# Finding α from a chirp transient

A single-mode 1550 nm semiconductor laser is switched by its drive current from a low power to a higher one. The waveform comes from integrating rate equations with typical quantum-well parameters at fixed temperature. The frequency shift is, to within 2 % of its peak,

$$\Delta\nu \approx \frac{\alpha}{4\pi}\left(\frac{d\ln P}{dt}+\kappa P\right)$$

Here $P$ is the output power, $\alpha$ the linewidth enhancement factor and $\kappa$ a constant set by gain compression. The reference $\nu_0$ is the frequency at which the uncompressed gain balances the loss. One curve is the full shift; the other two are the separate terms on the right. No power scale is given.

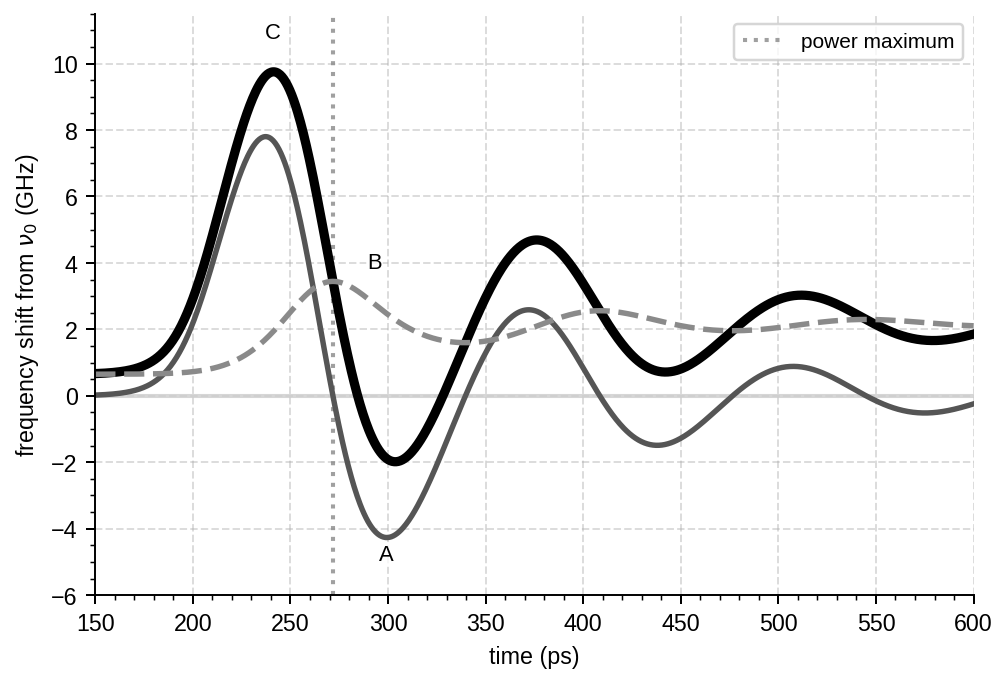

## Questions

1. Assign the three curves, using the dotted line.
2. By what factor does the power fall from its maximum to the minimum that follows?
3. Determine $\alpha$ from this same fall in power.
4. For weak sinusoidal modulation about the final power, at what frequency do the two terms contribute equally? Which term dominates the ringing of the full shift?

## Solution

**1. The dotted line separates the terms.** At the power maximum $d\ln P/dt=0$. Curve A passes through zero there, so it is the transient term. Curve B is at a crest and stays positive throughout, as a term proportional to power must. Curve C is the full shift: with A at zero, it has to meet B on the dotted line, and it does. The later meetings of C and B mark the later power extrema in the same way.

**2. Curve B supplies the power ratio.** Since B is $(\alpha\kappa/4\pi)P$, the unknown prefactor cancels between two of its heights. From the crest at the dotted line to the next trough,

$$\frac{P_\text{max}}{P_\text{min}}\approx\frac{3.45}{1.6}\approx 2.16$$

**3. The area of curve A supplies α.** Integrating the transient term between two instants gives

$$\int A\,dt=\frac{\alpha}{4\pi}\ln\frac{P_2}{P_1}$$

The path between the two powers drops out. The fall in power corresponds to the first negative lobe of A, from about 272 to 340 ps, with a depth of about 4.3 GHz. Its shape is close to a half-sine arch, whose area is $2/\pi$ times height times width:

$$\frac{2}{\pi}\times 4.3\ \text{GHz}\times 68\ \text{ps}\approx 0.186$$

This is a number of optical cycles. The integral and the logarithm are both negative, so their magnitudes suffice:

$$\alpha\approx\frac{4\pi\times0.186}{\ln 2.16}\approx 3.0$$

The positive lobe that follows, paired with the next rise of B, provides an independent reading and gives the same value within reading accuracy.

The horizontal zero line matters here. Suppose frequencies were measured from the laser's initial frequency instead of $\nu_0$. The height of B at the left edge would then be missing from both crest and trough. Subtract it from the two heights in step 2 and repeat the calculation: the apparent power ratio rises to nearly 3, and $\alpha$ comes out near 2.2. A constant scale error in the power is harmless; a constant offset is not.

**4. The late part of B sets the crossover.** For a small power amplitude $\delta P$ at frequency $f$ about a mean $P_0$, the bracket in the chirp law contains a transient amplitude $2\pi f\,\delta P/P_0$ and an adiabatic amplitude $\kappa\,\delta P$. They are equal at

$$f_c=\frac{\kappa P_0}{2\pi}=\frac{2B_0}{\alpha}$$

where $B_0$ is the level about which B settles. Reading $B_0\approx2.15$ GHz gives

$$f_c\approx\frac{2\times2.15}{3.0}\ \text{GHz}\approx1.4\ \text{GHz}$$

Successive downward zero crossings of A are about 137 ps apart, so the ringing frequency is about 7.3 GHz, roughly five times $f_c$. The transient term therefore dominates the ringing. This is why the late crests of C lie over the rising flanks of B, while the level about which C rings is set by B.

In a real device, heating adds a red shift when the power changes slowly. The value of $f_c$ compares only the two terms treated here.